\section*{Geometric Brownian motion: lognormal law, moments and typical growth}

Geometric Brownian motion is the process whose relative change is a constant drift plus white noise. On this page we solve its equation, derive its probability density and its moments, and show that a single path and the ensemble mean grow at different rates. We then obtain the process as the white-noise limit of first-order desorption with a fluctuating rate constant, and evaluate it for a model of N$_2$ on a metal surface.

\subsection*{1. Premises and conventions}

\textbf{The noise.} $W(t)$, $t\ge 0$, is a standard Wiener process. It starts at $W(0)=0$, its paths are continuous, and its increments over disjoint intervals are independent. The increment $W(t)-W(s)$ for $t>s$ is Gaussian with mean zero and variance $t-s$. For $t>0$ the value $W(t)$ therefore has the density
\begin{equation}\label{eq:gauss}
g(w,t)=\frac{1}{\sqrt{2\pi t}}\exp\left(-\frac{w^2}{2t}\right).
\end{equation}
Angular brackets denote the average over realisations of the noise, and $P$ denotes probability. The standard normal distribution function is
\begin{equation}
\Phi(z)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{z}e^{-v^2/2}\,dv ,
\qquad \Phi(-z)=1-\Phi(z).
\end{equation}

\textbf{The equation.} We write $X(t)$ for the process and $x$ for a value that it takes. The process obeys
\begin{equation}\label{eq:sde}
dX=\mu X\,dt+\sigma X\,dW ,\qquad X(0)=x_0 .
\end{equation}
The drift coefficient $\mu$ is a real constant, the noise amplitude $\sigma$ is a positive constant, and the initial value $x_0>0$ is not random. Both $\mu$ and $\sigma^2$ have the dimension of inverse time, and $W$ has the dimension of the square root of time.

\textbf{The interpretation.} Equation~\eqref{eq:sde} is read in the It\^o sense. The integral $\int X\,dW$ is the limit of the sums $\sum_j X(t_j)\,[W(t_{j+1})-W(t_j)]$, with the integrand taken at the start of each step. A solution is a continuous process that is non-anticipating: its value at time $t$ is determined by the noise up to $t$.

\textbf{The tools.} We use three theorems of It\^o calculus. The first is It\^o's formula. If $dY=a\,dt+b\,dW$ with non-anticipating $a$ and $b$, and if $f(t,y)$ has one continuous derivative in $t$ and two in $y$, then
\begin{equation}\label{eq:ito}
df=\left(\frac{\partial f}{\partial t}+a\frac{\partial f}{\partial y}
+\frac{b^2}{2}\frac{\partial^2 f}{\partial y^2}\right)dt
+b\frac{\partial f}{\partial y}\,dW .
\end{equation}
The second is the product rule. For two such processes $Y$ and $Z$, driven by the same $W$ with noise coefficients $b_Y$ and $b_Z$,
\begin{equation}\label{eq:product}
d(YZ)=Y\,dZ+Z\,dY+b_Yb_Z\,dt .
\end{equation}
The third states that the It\^o integral $\int_0^t b\,dW$ has mean zero when $\int_0^t\langle b^2\rangle\,ds$ is finite.

\subsection*{2. Solving the equation}

\textbf{Finding a candidate.} Suppose for the moment that $X$ stays positive, and apply \eqref{eq:ito} to $f=\ln(X/x_0)$ with $a=\mu X$ and $b=\sigma X$. The first and second derivatives of the logarithm are $1/X$ and $-1/X^2$, so every factor of $X$ cancels:
\begin{equation}\label{eq:log}
d\ln\frac{X}{x_0}=\left(\mu-\frac{\sigma^2}{2}\right)dt+\sigma\,dW .
\end{equation}
We give the drift of the logarithm its own symbol,
\begin{equation}\label{eq:lambda}
\lambda=\mu-\frac{\sigma^2}{2}.
\end{equation}
The coefficients in \eqref{eq:log} are constants, so integration from $0$ to $t$ gives $\ln(X/x_0)=\lambda t+\sigma W(t)$, or
\begin{equation}\label{eq:solution}
X(t)=x_0\exp\left[\left(\mu-\frac{\sigma^2}{2}\right)t+\sigma W(t)\right].
\end{equation}
The next two steps establish this result without the supposition of positivity.

\textbf{The candidate is a solution.} Regard \eqref{eq:solution} as the function $f(t,w)=x_0e^{\lambda t+\sigma w}$ evaluated at $w=W(t)$. Its derivatives are $\partial_tf=\lambda f$, $\partial_wf=\sigma f$ and $\partial_w^2f=\sigma^2f$. It\^o's formula with $Y=W$, that is with $a=0$ and $b=1$, gives
\begin{equation}
dX=\left(\lambda+\frac{\sigma^2}{2}\right)X\,dt+\sigma X\,dW .
\end{equation}
By \eqref{eq:lambda} the bracket equals $\mu$. Since $W(0)=0$, the initial condition is met as well.

\textbf{The solution is unique.} Let $Y$ be any solution of \eqref{eq:sde}, of either sign, and define $Z=e^{-\lambda t-\sigma W}$. It\^o's formula gives $Z$ the drift $(-\lambda+\sigma^2/2)Z$, so that
\begin{equation}
dZ=(\sigma^2-\mu)Z\,dt-\sigma Z\,dW .
\end{equation}
In the product rule \eqref{eq:product} we now have $b_Yb_Z=-\sigma^2YZ$, and therefore
\begin{equation}
d(YZ)=YZ\left[(\sigma^2-\mu)+\mu-\sigma^2\right]dt+YZ\,(-\sigma+\sigma)\,dW=0 .
\end{equation}
The product keeps its initial value $x_0$. Hence $Y=x_0/Z$, which is \eqref{eq:solution}. Because the exponential of a finite number is positive, the solution neither reaches zero nor changes sign at any finite time.

\subsection*{3. The lognormal law}

By \eqref{eq:solution}, $\ln(X/x_0)$ is a linear function of the Gaussian variable $W(t)$. It is thus Gaussian itself, with mean $\lambda t$ and variance $\sigma^2t$. A positive variable with a Gaussian logarithm is called lognormal.

Since $\sigma>0$, $X(t)$ increases with $W(t)$. For $x>0$ the event $X(t)\le x$ is then the event $W(t)\le[\ln(x/x_0)-\lambda t]/\sigma$, and \eqref{eq:gauss} gives
\begin{equation}\label{eq:cdf}
P[X(t)\le x]=\Phi\left(\frac{\ln(x/x_0)-\lambda t}{\sigma\sqrt t}\right).
\end{equation}
Differentiation with respect to $x$ yields the density, with a factor $1/x$ from the derivative of the logarithm:
\begin{equation}\label{eq:density}
p(x,t)=\frac{1}{x\,\sigma\sqrt{2\pi t}}
\exp\left\{-\frac{[\ln(x/x_0)-\lambda t]^2}{2\sigma^2t}\right\},\qquad x>0 .
\end{equation}

\textbf{The Fokker--Planck equation.} The It\^o equation \eqref{eq:sde} has the Fokker--Planck equation
\begin{equation}\label{eq:fp}
\frac{\partial p}{\partial t}=-\frac{\partial}{\partial x}(\mu xp)
+\frac{\sigma^2}{2}\frac{\partial^2}{\partial x^2}(x^2p).
\end{equation}
To verify that \eqref{eq:density} solves it, put $u=\ln(x/x_0)$ and $p=q(u,t)/x$, so that $\partial_x=x^{-1}\partial_u$. The drift term contains $\partial_x(xp)=x^{-1}\partial_uq$. For the diffusion term, one derivative gives $\partial_x(x^2p)=q+\partial_uq$, and a second gives $x^{-1}(\partial_uq+\partial_u^2q)$. After multiplication by $x$, equation \eqref{eq:fp} becomes
\begin{equation}
\frac{\partial q}{\partial t}=-\lambda\frac{\partial q}{\partial u}
+\frac{\sigma^2}{2}\frac{\partial^2q}{\partial u^2}.
\end{equation}
This is diffusion with constant drift $\lambda$ and diffusion coefficient $\sigma^2/2$. Its solution starting from $\delta(u)$ is the Gaussian of mean $\lambda t$ and variance $\sigma^2t$, and division by $x$ returns \eqref{eq:density}.

\textbf{Quantiles, median and mode.} According to \eqref{eq:cdf}, the process lies with probability $\Phi(z)$ below the value
\begin{equation}\label{eq:quantile}
x_z(t)=x_0\exp\left(\lambda t+z\sigma\sqrt t\right).
\end{equation}
The median is the case $z=0$. The mode is the maximum of $p$ as a function of $x$. The derivative $\partial_x\ln p=-x^{-1}[1+(u-\lambda t)/(\sigma^2t)]$ changes from positive to negative at $u=(\lambda-\sigma^2)t$. The two values are therefore
\begin{equation}\label{eq:median}
x_{\mathrm{med}}=x_0e^{(\mu-\sigma^2/2)t},\qquad
x_{\mathrm{mode}}=x_0e^{(\mu-3\sigma^2/2)t}.
\end{equation}
The median coincides with the geometric mean $x_0\exp\langle\ln(X/x_0)\rangle$. We call it the typical value at time $t$.

\subsection*{4. The moments}

Let $n$ be any real number. The $n$th power of \eqref{eq:solution} is $x_0^ne^{n\lambda t}e^{n\sigma W}$, so we need the average of an exponential of $W(t)$. Completing the square in the exponent,
\begin{equation}
n\sigma w-\frac{w^2}{2t}=\frac{n^2\sigma^2t}{2}-\frac{(w-n\sigma t)^2}{2t},
\end{equation}
turns the weighted Gaussian into a shifted one:
\begin{equation}\label{eq:shift}
e^{n\sigma w}g(w,t)=e^{n^2\sigma^2t/2}\,g(w-n\sigma t,\,t).
\end{equation}
The shifted Gaussian integrates to one, which leaves $\langle e^{n\sigma W}\rangle=e^{n^2\sigma^2t/2}$. The exponent of $\langle X^n\rangle$ is then $n\lambda t+n^2\sigma^2t/2$. Inserting \eqref{eq:lambda}, we obtain
\begin{equation}\label{eq:moments}
\langle X^n\rangle=x_0^n\,e^{\gamma_nt},\qquad
\gamma_n=n\mu+\frac{n(n-1)}{2}\sigma^2 .
\end{equation}
Every moment is finite at every finite time.

The rate $\gamma_n$ also follows from the differential equation. It\^o's formula for $f=X^n$ reads
\begin{equation}
d(X^n)=\left[n\mu+\frac{n(n-1)}{2}\sigma^2\right]X^n\,dt+n\sigma X^n\,dW .
\end{equation}
By \eqref{eq:moments}, $\langle X^{2n}\rangle$ has a finite integral over any finite time interval, so the noise term has mean zero. Averaging gives $d\langle X^n\rangle/dt=\gamma_n\langle X^n\rangle$, in agreement with \eqref{eq:moments}.

For $n=1$ and $n=2$ the rates are $\gamma_1=\mu$ and $\gamma_2=2\mu+\sigma^2$. The mean and the relative standard deviation $r$ are thus
\begin{equation}\label{eq:mean}
\langle X\rangle=x_0e^{\mu t},\qquad
r(t)=\frac{\sqrt{\langle X^2\rangle-\langle X\rangle^2}}{\langle X\rangle}
=\sqrt{e^{\sigma^2t}-1}.
\end{equation}
At fixed $\mu$ the mean does not depend on the noise amplitude, whereas $r$ does not depend on $\mu$ and grows without bound. The standard deviation exceeds the mean once $\sigma^2t>\ln2$. Comparison with \eqref{eq:median} gives, for $t>0$,
\begin{equation}\label{eq:order}
x_{\mathrm{mode}}<x_{\mathrm{med}}<\langle X\rangle,\qquad
\frac{\langle X\rangle}{x_{\mathrm{med}}}=e^{\sigma^2t/2}.
\end{equation}

\subsection*{5. Growth of a single path}

The growth rate of one realisation over the interval from $0$ to $t$ follows from \eqref{eq:solution}:
\begin{equation}
\frac1t\ln\frac{X(t)}{x_0}=\lambda+\sigma\frac{W(t)}{t}.
\end{equation}
The last term has mean zero and variance $\sigma^2/t$. The strong law of large numbers for the Wiener process states that $W(t)/t\to0$ with probability one as $t\to\infty$. Consequently
\begin{equation}\label{eq:typical}
\lim_{t\to\infty}\frac1t\ln\frac{X(t)}{x_0}=\lambda=\mu-\frac{\sigma^2}{2}
\qquad\text{with probability one.}
\end{equation}
We call $\lambda$ the typical growth rate. It is the growth rate of the median, and it lies below the growth rate $\mu$ of the mean by $\sigma^2/2$.

If $\lambda<0$, the path tends to zero with probability one, and if $\lambda>0$ it tends to infinity. If $\lambda=0$, then $X=x_0e^{\sigma W}$. By the law of the iterated logarithm, $W(t)$ has upper limit $+\infty$ and lower limit $-\infty$ with probability one, so this path keeps returning to arbitrarily large and arbitrarily small values. Combining these cases with \eqref{eq:mean} gives the behaviour as $t\to\infty$:

\begin{center}
\begin{tabular}{lll}
\hline
Drift & Mean & Path, with probability one\\
\hline
$\mu<0$ & tends to zero & tends to zero\\
$\mu=0$ & stays at $x_0$ & tends to zero\\
$0<\mu<\sigma^2/2$ & grows without bound & tends to zero\\
$\mu=\sigma^2/2$ & grows without bound & has no limit\\
$\mu>\sigma^2/2$ & grows without bound & tends to infinity\\
\hline
\end{tabular}
\end{center}

In the window $0<\mu<\sigma^2/2$ the typical path decays exponentially while the mean grows exponentially. There the limit $t\to\infty$ and the ensemble average cannot be interchanged: the average of the limit is zero, and the limit of the average is infinite.

\subsection*{6. Which paths carry the mean}

To reconcile the two rates, we ask what share of $\langle X^n\rangle$ comes from the paths with $W(t)$ above a threshold $w_*$. By \eqref{eq:shift}, the contribution of each $w$ to the moment is proportional to a Gaussian centred on $n\sigma t$. The share is therefore
\begin{equation}\label{eq:share}
S_n(w_*,t)=\int_{w_*}^{\infty}g(w-n\sigma t,\,t)\,dw
=\Phi\left(\frac{n\sigma t-w_*}{\sqrt t}\right).
\end{equation}
For $n=0$ this is the probability of those paths.

A path lies above the mean when $\lambda t+\sigma W>\mu t$, that is when $W>\sigma t/2$. With this threshold, \eqref{eq:share} gives
\begin{equation}\label{eq:above}
P[X>\langle X\rangle]=\Phi\left(-\frac{\sigma\sqrt t}{2}\right),\qquad
S_1=\Phi\left(\frac{\sigma\sqrt t}{2}\right).
\end{equation}
As $t\to\infty$ the first quantity tends to zero and the second to one. A vanishing fraction of the paths thus supplies a share of the mean that tends to the whole.

The contribution to the mean peaks at $w=\sigma t$. There the process has the value $x_0e^{(\lambda+\sigma^2)t}$, and the Gaussian \eqref{eq:gauss} is smaller than its maximum by the factor $e^{-\sigma^2t/2}$. The product of the two is $x_0e^{(\lambda+\sigma^2/2)t}=x_0e^{\mu t}$. The growth of the mean is the growth of these paths, reduced by the rate at which they become rare.

\textbf{Finite samples.} Let $\bar X_N$ be the arithmetic average of $N$ independent paths. Its expectation is $\langle X\rangle$, and its variance is that of one path divided by $N$. Its relative standard error $r/\sqrt N$ is therefore at most $\varepsilon$ when
\begin{equation}\label{eq:sample}
N\ge\frac{e^{\sigma^2t}-1}{\varepsilon^2}.
\end{equation}
At fixed $N$, the average $\bar X_N$ lies between the largest of the $N$ values and $1/N$ times that value. Each of the finitely many paths obeys \eqref{eq:typical}, and $(\ln N)/t\to0$. The long-time growth rate of $\bar X_N$ is hence $\lambda$ with probability one, for every fixed $N$.

The results of Sections 2 to 6 hold under the premises of Section 1: constant coefficients, Gaussian white noise, the It\^o interpretation and a fixed positive initial value.

\subsection*{7. Desorption with a fluctuating rate constant}

\textbf{The model.} Let $\theta(t)$ be the coverage of a molecular adsorbate, treated as a continuous variable with initial value $\theta_0>0$. We assume first-order desorption without readsorption, and a rate constant that is uniform over the surface and independent of the coverage:
\begin{equation}\label{eq:rate}
\frac{d\theta}{dt}=-k(t)\,\theta,\qquad k(t)=k_0+\eta(t),\qquad k_0>0 .
\end{equation}
The ensemble consists of repeated runs, each with its own realisation of $\eta$. We take $\eta$ to be a stationary Ornstein--Uhlenbeck process, which is Gaussian with mean zero, standard deviation $\Delta$ and correlation time $\tau$:
\begin{equation}\label{eq:corr}
\langle\eta(t)\eta(t')\rangle=\Delta^2e^{-|t-t'|/\tau}.
\end{equation}
It is generated by the Langevin equation
\begin{equation}\label{eq:ou}
\tau\,d\eta=-\eta\,dt-\sigma\,dW,\qquad \sigma^2=2\Delta^2\tau ,
\end{equation}
with $\eta(0)$ drawn from the stationary distribution independently of $W$. The sign of the noise term is a convention, since $-W$ is also a Wiener process.

\textbf{Solution at finite correlation time.} The paths of $\eta$ are continuous, so \eqref{eq:rate} is an ordinary differential equation in each run, with the solution $\ln(\theta/\theta_0)=-k_0t-\int_0^t\eta\,ds$. Integration of \eqref{eq:ou} gives $\int_0^t\eta\,ds=-\sigma W(t)-\tau[\eta(t)-\eta(0)]$. Together these yield
\begin{equation}\label{eq:coloured}
\ln\frac{\theta(t)}{\theta_0}=-k_0t+\sigma W(t)+\tau\,[\eta(t)-\eta(0)].
\end{equation}
The integral of a Gaussian process is Gaussian, so the coverage is lognormal for every $\tau$. Its logarithm has mean $-k_0t$. The variance is the double integral of \eqref{eq:corr}, which reduces to a single integral over the time difference $s$:
\begin{equation}\label{eq:variance}
V(t)=2\Delta^2\int_0^t(t-s)\,e^{-s/\tau}\,ds
=\sigma^2\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\end{equation}
The Gaussian average of Section 4, with $V$ in place of $\sigma^2t$, then gives
\begin{equation}\label{eq:colmoments}
\langle\theta^n\rangle=\theta_0^n\exp\left[-nk_0t+\frac{n^2}{2}V(t)\right].
\end{equation}

\textbf{The white-noise limit.} Let $\tau\to0$ at fixed $\sigma^2$. By \eqref{eq:corr}, the last term of \eqref{eq:coloured} has the mean square $2\tau^2\Delta^2(1-e^{-t/\tau})=\sigma^2\tau(1-e^{-t/\tau})$, which tends to zero. The logarithm of the coverage thus converges in mean square to $-k_0t+\sigma W(t)$. Comparison with \eqref{eq:solution} shows that the limit is geometric Brownian motion with
\begin{equation}\label{eq:map}
\lambda=-k_0,\qquad \mu=-k_0+\frac{\sigma^2}{2}.
\end{equation}
The typical coverage decays with the mean rate constant $k_0$, and the mean coverage has the smaller decay constant $k_0-\sigma^2/2$. Dividing \eqref{eq:colmoments} by its limit gives the effect of a finite correlation time:
\begin{equation}\label{eq:factor}
\frac{\langle\theta^n\rangle_\tau}{\langle\theta^n\rangle_{\tau\to0}}
=\exp\left[-\frac{n^2\sigma^2\tau}{2}\left(1-e^{-t/\tau}\right)\right].
\end{equation}
This factor lies between $e^{-n^2\sigma^2\tau/2}$ and $1$ at all times. The median $\theta_0e^{-k_0t}$ does not depend on $\tau$.

The limit can also be written with the Stratonovich integral, marked by $\circ$, in which the integrand is averaged over the two ends of each step. Its sums exceed the It\^o sums by half the sum of the products of the increments of $\theta$ and $W$. That excess tends to $\frac12\int\sigma\theta\,dt$, so $\sigma\theta\circ dW=\sigma\theta\,dW+\frac12\sigma^2\theta\,dt$. With \eqref{eq:map}, the It\^o equation for the coverage becomes
\begin{equation}
d\theta=-k_0\theta\,dt+\sigma\theta\circ dW .
\end{equation}
The rate equation \eqref{eq:rate} therefore keeps its form in the Stratonovich interpretation, and acquires the extra drift $\sigma^2\theta/2$ in the It\^o interpretation.

\textbf{The sign of the rate constant.} If $k(t)\ge0$ at all times, \eqref{eq:rate} makes the coverage non-increasing in every run, and no moment of positive order can grow. A Gaussian $\eta$ admits negative values of $k$, and with them paths that end above $\theta_0$. In the white-noise limit these are the paths with $W(t)>k_0t/\sigma$. By \eqref{eq:share}, their share of the $n$th moment is
\begin{equation}\label{eq:excess}
R_n(t)=\Phi\left(\frac{(n\sigma^2-k_0)\sqrt t}{\sigma}\right).
\end{equation}
This share falls to zero with time if $n\sigma^2<k_0$, and rises to one if $n\sigma^2>k_0$. We therefore add the premise $n\sigma^2<k_0$ for each moment that is used to describe desorption.

By \eqref{eq:map}, the window $0<\mu<\sigma^2/2$ corresponds to $0<k_0<\sigma^2/2$, which violates this premise for $n=1$. In that window the growth of the mean comes from paths on which the time-averaged rate constant is negative. Under the added premise, the mean and the typical coverage both decay, and their decay constants differ by $\sigma^2/2$.

\subsection*{8. Numerical illustration: N$_2$ on a model metal surface}

Consider molecularly adsorbed N$_2$ leaving a model metal surface according to \eqref{eq:rate}. We assume a mean rate constant $k_0$ of 1 s$^{-1}$, a standard deviation $\Delta$ of 0.5 s$^{-1}$ and a correlation time $\tau$ of 0.2 s. All three are assumed parameters, and the results below belong to this model.

Equation~\eqref{eq:ou} gives a noise strength $\sigma^2$ of 0.100 s$^{-1}$. The condition $2\sigma^2<k_0$ is met, so the premise of Section 7 holds for the first two moments. In the white-noise limit \eqref{eq:map}, the typical coverage decays with a constant of 1 s$^{-1}$ and the mean coverage with a constant of 0.950 s$^{-1}$. In this limit the decay constant of the mean is thus lower than $k_0$ by 5.0\,\%.

The table lists the white-noise results \eqref{eq:median}, \eqref{eq:mean}, \eqref{eq:order} and \eqref{eq:above} at three times, with coverages in per cent of $\theta_0$.

\begin{center}
\begin{tabular}{lccc}
\hline
Time (s) & 2 & 4 & 8 \\
\hline
Mode (\%) & 11.1 & 1.23 & 0.0151 \\
Median (\%) & 13.5 & 1.83 & 0.0335 \\
Mean (\%) & 15.0 & 2.24 & 0.0500 \\
Mean divided by median & 1.11 & 1.22 & 1.49 \\
Relative standard deviation $r$ & 0.471 & 0.701 & 1.11 \\
Runs above the mean (\%) & 41.2 & 37.6 & 32.7 \\
\hline
\end{tabular}
\end{center}

By \eqref{eq:factor}, keeping the finite correlation time multiplies the mean at 8 s by 0.990 and leaves the median unchanged. By \eqref{eq:excess}, paths that end above $\theta_0$ supply 0.017\,\% of the second moment at 2 s. Since $R_n$ increases with $n$ and here decreases with $t$, this value also bounds their probability and their share of the mean at all three times.

At 8 s, in the white-noise limit, the standard deviation of the coverage exceeds its mean. The quantiles \eqref{eq:quantile} with $z=\pm1$ enclose 68.3\,\% of the runs, whose coverages lie between 0.0137\,\% and 0.0821\,\% of $\theta_0$. The 32.7\,\% of runs that lie above the mean supply 67.3\,\% of it. By \eqref{eq:sample}, in the same limit the arithmetic average of the coverages at that time has a relative standard error of at most 5\,\% when it is taken over at least 491 independent runs.

A long tail towards high coverage puts the mean above the median and the mode of the density $p$, plotted from \eqref{eq:density} in the white-noise limit at 8 s, with $k_0$ of 1 s$^{-1}$ and $\sigma^2$ of 0.100 s$^{-1}$. The second curve, $\theta p/\langle\theta\rangle$, shows how much each coverage contributes to the mean, and it crosses $p$ at $\theta=\langle\theta\rangle$. To the right of this crossing, with the tails beyond the plotted range included, lie 32.7\,\% of the area under $p$ but 67.3\,\% of the area under the second curve.

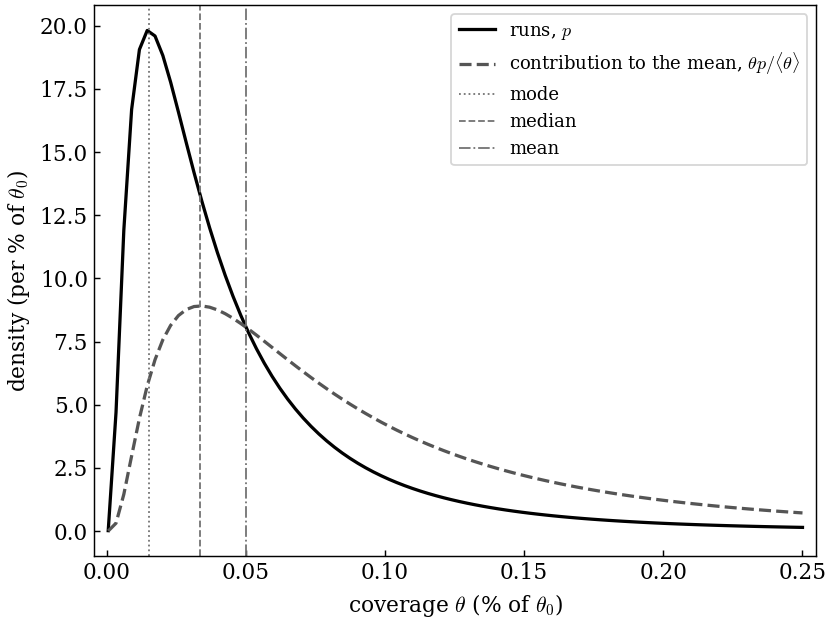

